\section*{Steady growth stress as a function of growth rate and grain size}

\subsection*{1. Conventions and premises}

Tensile stress is counted positive. The stress derived here is the in-plane stress at the growth temperature $T$, before any cooling. The growth rate $R$ is the film thickness added per unit time, and $k$ is the Boltzmann constant. The derivation rests on the following premises.

\begin{enumerate}
\item The film is continuous and columnar. Its grains form a square array of period $L$, and $L$ and $R$ are constant in time. Every period contains one grain, one boundary wall normal to $x$ and one boundary wall normal to $y$.
\item The film grows layer by layer. Each atom is assigned a cube of volume $\Omega=a^3$, so that $a$ is both the layer height and the spacing of sites along a boundary.
\item The substrate is rigid and holds the period $L$ of every layer fixed. Matter inserted into a wall is therefore accommodated by elastic strain of the grain in the same layer. This strain is small, uniform in the layer and equal along $x$ and $y$.
\item The grains have cubic crystal symmetry with a $(001)$ plane parallel to the film. The film surface is free of normal stress.
\item A new boundary segment forms with the tensile stress $\sigma_T$. It exchanges atoms with the surface while it belongs to the top layer. Once the next layer covers it, the exchange stops.
\item The atoms arrive with thermal energy and create no defects below the surface. Exchange at the boundary is then the one process that changes the stress of a segment.
\item A surface site next to the boundary holds a mobile atom with probability $c$. The frequency of a jump from an occupied site of this kind into the boundary is written $D/a^2$, which defines the exchange diffusivity $D$. The quantities $c$, $D$ and the chemical potential of the mobile surface atoms are constant during growth, and they keep their values when $R$ or $L$ is varied.
\end{enumerate}

\subsection*{2. Elastic response to inserted atoms}

Let $\varepsilon$ be the equal in-plane strain of a grain along $x$ and $y$, and let $\varepsilon_z$ be its strain along the film normal. With the elastic constants $C_{11}$ and $C_{12}$, the vanishing normal stress requires
\begin{equation}
2C_{12}\,\varepsilon+C_{11}\,\varepsilon_z=0,
\qquad
\varepsilon_z=-\frac{2C_{12}}{C_{11}}\,\varepsilon .
\end{equation}
The in-plane stress is $\sigma=(C_{11}+C_{12})\varepsilon+C_{12}\varepsilon_z$. Inserting $\varepsilon_z$ gives
\begin{equation}
\sigma=M\varepsilon,
\qquad
M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}} .
\label{eq:M}
\end{equation}
An equal biaxial strain is unchanged by a rotation about the film normal. The modulus $M$ therefore applies to every grain, whatever its in-plane orientation.

Now let $N$ atoms be inserted into each of the two walls belonging to a grain in the top layer. A wall has area $La$, so the inserted matter has the mean width $N\Omega/(La)$. Because the period is fixed, the grain must shorten by this width in each direction. Its strain falls by the width divided by $L$:
\begin{equation}
\varepsilon=\varepsilon_T-\frac{N\Omega}{L^2a},
\qquad
\sigma=\sigma_T-\frac{M\Omega}{L^2a}\,N,
\label{eq:sigmaN}
\end{equation}
where $\varepsilon_T=\sigma_T/M$. Insertion ($N>0$) makes the stress more compressive, and removal ($N<0$) makes it more tensile.

\subsection*{3. Driving force for exchange}

The elastic energy density is half the sum of stress times strain over the two in-plane directions, which equals $M\varepsilon^2$. One grain in one layer has the volume $L^2a$ and stores
\begin{equation}
W=L^2a\,M\left(\varepsilon_T-\frac{N\Omega}{L^2a}\right)^2 .
\end{equation}
The number of atoms inserted per grain is $2N$, since two walls belong to it. Treating $N$ as continuous, the elastic energy per additional atom is
\begin{equation}
\frac{dW}{d(2N)}=\frac12\,\frac{dW}{dN}=-\Omega M\varepsilon=-\Omega\sigma .
\end{equation}
Let $\mu_0$ be the chemical potential of an atom in a boundary without stress. In the stressed boundary it is
\begin{equation}
\mu_b=\mu_0-\Omega\sigma ,
\end{equation}
so tension favours insertion. The mobile surface atoms have the chemical potential $\mu_s=\mu_0+\Delta$, where $\Delta$ is constant by premise 7. The reduced driving force for insertion is
\begin{equation}
u=\frac{\mu_s-\mu_b}{kT}=\frac{\Delta+\Omega\sigma}{kT}
=\frac{\Omega(\sigma-\sigma_C)}{kT},
\qquad
\sigma_C=-\frac{\Delta}{\Omega}.
\label{eq:u}
\end{equation}
Exchange is balanced at $\sigma=\sigma_C$. This balance stress is compressive when $\Delta>0$, that is, when the mobile surface atoms have a higher chemical potential than atoms in the unstressed boundary.

\subsection*{4. Exchange rate}

One wall has $L/a$ sites along its top edge, and each of them can be reached from the surface on two sides. At balance, the rate of jumps into the wall is
\begin{equation}
w=2\,\frac{L}{a}\,c\,\frac{D}{a^2}=\frac{2LcD}{\Omega},
\end{equation}
where $\Omega=a^3$ has been used. Away from balance, detailed balance fixes the ratio of inward to outward rates at $e^{u}$. It leaves open how the driving force is divided between the two. With a fraction $\theta$ acting on the inward rate, the net rate is
\begin{equation}
\frac{dN}{dt}=w\left[e^{\theta u}-e^{-(1-\theta)u}\right]
=w\,u+O(u^2).
\label{eq:rate}
\end{equation}
The linear term does not contain $\theta$. The main derivation uses this linear term, under the condition $|u|\ll1$. Section 8 gives a bound on the resulting error for $\theta=0$.

\subsection*{5. Relaxation of the top segment}

Differentiating Eq.~(\ref{eq:sigmaN}) with respect to time and inserting the linear exchange rate gives
\begin{equation}
\frac{d\sigma}{dt}
=-\frac{M\Omega}{L^2a}\,\frac{2LcD}{\Omega}\,
\frac{\Omega(\sigma-\sigma_C)}{kT}
=-\frac{\sigma-\sigma_C}{\tau},
\label{eq:ode}
\end{equation}
with the relaxation rate
\begin{equation}
\frac1\tau=\frac{\beta D}{La},
\qquad
\beta=\frac{2cM\Omega}{kT}.
\label{eq:beta}
\end{equation}
The product $M\Omega$ is an energy, so $\beta$ is dimensionless. The factor $1/L$ in the relaxation rate has a direct origin. The number of exchange sites on a wall grows as $L$, while the number of atoms needed for a given stress change grows as $L^2$.

Let the segment form at $t=0$ with $\sigma=\sigma_T$. Separating the variables in Eq.~(\ref{eq:ode}) and integrating gives
\begin{equation}
\int_{\sigma_T}^{\sigma(t)}\frac{d\sigma'}{\sigma'-\sigma_C}=-\frac t\tau,
\qquad
\sigma(t)=\sigma_C+(\sigma_T-\sigma_C)e^{-t/\tau}.
\label{eq:relax}
\end{equation}

\subsection*{6. Stress retained by the film}

Layers of height $a$ are completed at intervals of $a/R$. A segment therefore belongs to the top layer for the time
\begin{equation}
t_{\mathrm{top}}=\frac aR .
\end{equation}
The ratio of this time to the relaxation time is
\begin{equation}
p=\frac{t_{\mathrm{top}}}{\tau}
=\frac aR\,\frac{\beta D}{La}=\frac{\beta D}{LR}.
\end{equation}
Setting $t=t_{\mathrm{top}}$ in Eq.~(\ref{eq:relax}) yields the stress at which the segment is covered,
\begin{equation}
\boxed{\;
\sigma=\sigma_C+(\sigma_T-\sigma_C)
\exp\left(-\frac{\beta D}{LR}\right)
\;}
\label{eq:main}
\end{equation}

By premises 5 and 6, this stress no longer changes after covering. By premise 3, later layers do not alter the strain of the layers below them. Let $f$ be the film force per unit width, summed over the covered layers, and let $f_0$ be its value at the covered thickness $h_0$ from which the growth conditions are constant. Every further layer adds $\sigma a$ to the force and $a$ to the thickness. At each subsequent covering,
\begin{equation}
f=f_0+\sigma(h-h_0),
\qquad
\frac{f}{h}=\sigma+\frac{f_0-\sigma h_0}{h}.
\end{equation}
The steady growth stress $\sigma$ is thus the slope of force per width against thickness, taken between successive coverings. The mean film stress $f/h$ approaches the same value as $h\to\infty$.

\subsection*{7. Dependence on growth rate and grain size}

For fixed $L$, Eq.~(\ref{eq:main}) has the limits
\begin{equation}
\lim_{R\to\infty}\sigma=\sigma_T,
\qquad
\lim_{R\to0}\sigma=\sigma_C .
\end{equation}
Fast growth covers the segment before it relaxes, whereas slow growth lets it reach the balance stress. Between these limits,
\begin{equation}
\frac{\partial\sigma}{\partial\ln R}
=(\sigma_T-\sigma_C)\,p\,e^{-p}.
\end{equation}
For $\sigma_T>\sigma_C$ the stress therefore rises steadily with growth rate. The function $pe^{-p}$ has the derivative $(1-p)e^{-p}$, so its maximum is at $p=1$. On a logarithmic rate axis the curve is steepest at $R=\beta D/L$.

If $\sigma_T>0>\sigma_C$, the stress changes sign. Setting Eq.~(\ref{eq:main}) to zero and solving for the rate gives
\begin{equation}
R_0=\frac{\beta D}
{L\,\ln\left[(\sigma_T-\sigma_C)/(-\sigma_C)\right]} .
\label{eq:R0}
\end{equation}
Growth below $R_0$ gives compression, and growth above $R_0$ gives tension.

When $\sigma_T$ is independent of grain size, $L$ and $R$ enter through their product alone. Doubling the grain size then has the same effect on the stress as doubling the growth rate. When $\sigma_T$ depends on $L$, Eq.~(\ref{eq:main}) remains valid with the value $\sigma_T(L)$, but this equivalence is lost. For the dependence $\sigma_T\propto L^{-1/2}$, differentiation at fixed $R$ gives
\begin{equation}
\frac{\partial\sigma}{\partial\ln L}
=e^{-p}\left[(\sigma_T-\sigma_C)\,p-\frac{\sigma_T}{2}\right].
\end{equation}
The first term describes the weaker relaxation of larger grains, and the second describes their lower initial tension. For $\sigma_T>\sigma_C$, the stress rises with grain size if $p>\sigma_T/[2(\sigma_T-\sigma_C)]$ and falls if $p$ is smaller than this value.

\subsection*{8. Bound on the error of linearisation}

Take $\theta=0$ in Eq.~(\ref{eq:rate}), so that stress acts on the outward rate alone. The steps that led to Eq.~(\ref{eq:ode}) now give
\begin{equation}
\frac{du}{dt}=-\frac{1-e^{-u}}{\tau}.
\end{equation}
Multiplication by $e^u$ turns this into a linear equation for $e^u-1$:
\begin{equation}
\frac{d}{dt}\left(e^u-1\right)=-\frac{e^u-1}{\tau}.
\end{equation}
Let $u_T=\Omega(\sigma_T-\sigma_C)/(kT)$ be the initial driving force and $q=e^{-p}$. When the segment is covered, the driving force is
\begin{equation}
g(u_T)=\ln\left[1+q\left(e^{u_T}-1\right)\right],
\label{eq:g}
\end{equation}
and the retained stress is $\sigma_{\mathrm{nl}}=\sigma_C+(kT/\Omega)\,g(u_T)$. The linear law replaces $g(u_T)$ by $q\,u_T$. To compare the two, note that $g(0)=0$ and $g'(0)=q$, and that
\begin{equation}
g''(u)=m(1-m),
\qquad
m=\frac{q\,e^u}{1-q+q\,e^u}.
\end{equation}
Since $0<q<1$, the quantity $m$ also lies between 0 and 1. Hence $0<g''\le1/4$. Integrating twice from $u=0$ gives $0\le g(u_T)-q\,u_T\le u_T^2/8$. In terms of stress,
\begin{equation}
0\le\sigma_{\mathrm{nl}}-\sigma
\le\frac{\Omega(\sigma_T-\sigma_C)^2}{8kT}.
\label{eq:bound}
\end{equation}
Relative to the interval $|\sigma_T-\sigma_C|$, the error is at most $|u_T|/8$.

\subsection*{9. Numerical illustration: evaporated Fe at raised temperature}

Consider a model Fe film evaporated at $T=700$~K with $R=0.1$~nm/s and $L=100$~nm. The $(001)$ texture is assumed. The elastic constants are the compiled values $C_{11}=232.2$~GPa and $C_{12}=135.6$~GPa at 300~K (Sha, 2006), and the model assumes that they also apply at the growth temperature. Equation~(\ref{eq:M}) gives $M=209$~GPa.

The remaining parameters are assumed: $\Omega=0.012$~nm$^3$, $c=0.01$\%, $D=200$~nm$^2$/s, $\sigma_T=150$~MPa and $\sigma_C=-50$~MPa, with $\sigma_T$ independent of $L$. The stresses below are therefore results of the model.

From Eq.~(\ref{eq:beta}), $\beta=0.0520$. The exponent and the steady growth stress are
\begin{equation}
p=\frac{\beta D}{LR}=1.04,
\qquad
\sigma=20.7\ \mathrm{MPa}.
\end{equation}
The stress is tensile at this rate. Equation~(\ref{eq:R0}) places the change of sign at $R_0=0.0750$~nm/s for the same grain size. Other rates and a second grain size give the following stresses in MPa.

\begin{center}
\begin{tabular}{ccc}
\hline
$R$ (nm/s) & $L=100$ nm & $L=200$ nm\\
\hline
$0.05$ & $-25.0$ & $20.7$\\
$0.1$ & $20.7$ & $68.9$\\
$0.2$ & $68.9$ & $104$\\
\hline
\end{tabular}
\end{center}

Entries with the same product $LR$ agree, as Eq.~(\ref{eq:main}) requires for constant $\sigma_T$.

The stress climbs from near $\sigma_C$ in slow growth through zero to near $\sigma_T$ in fast growth, and the curve for the larger grains has the same shape, shifted to half the growth rate. Plotted is the steady growth stress of Eq.~(\ref{eq:main}) against $R$ for $L=100$~nm and $L=200$~nm, with $T=700$~K, $c=0.01$\%, $D=200$~nm$^2$/s, $\sigma_T=150$~MPa and $\sigma_C=-50$~MPa held fixed.

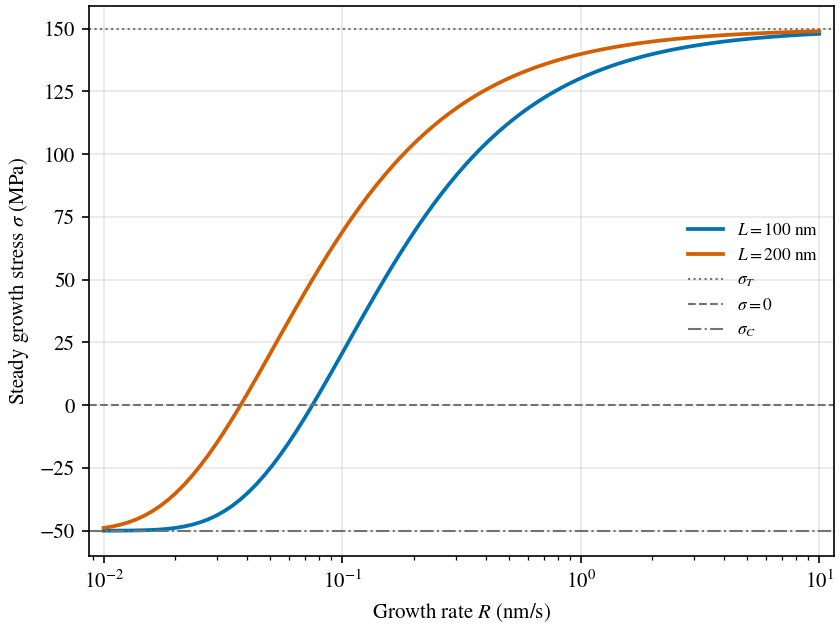

The initial driving force is $u_T=0.248$. For the first grain size at $R=0.1$~nm/s, the nonlinear law of Eq.~(\ref{eq:g}) gives $\sigma_{\mathrm{nl}}=26.5$~MPa. Its difference from the linear result is $5.80$~MPa, which lies within the bound of $6.21$~MPa from Eq.~(\ref{eq:bound}).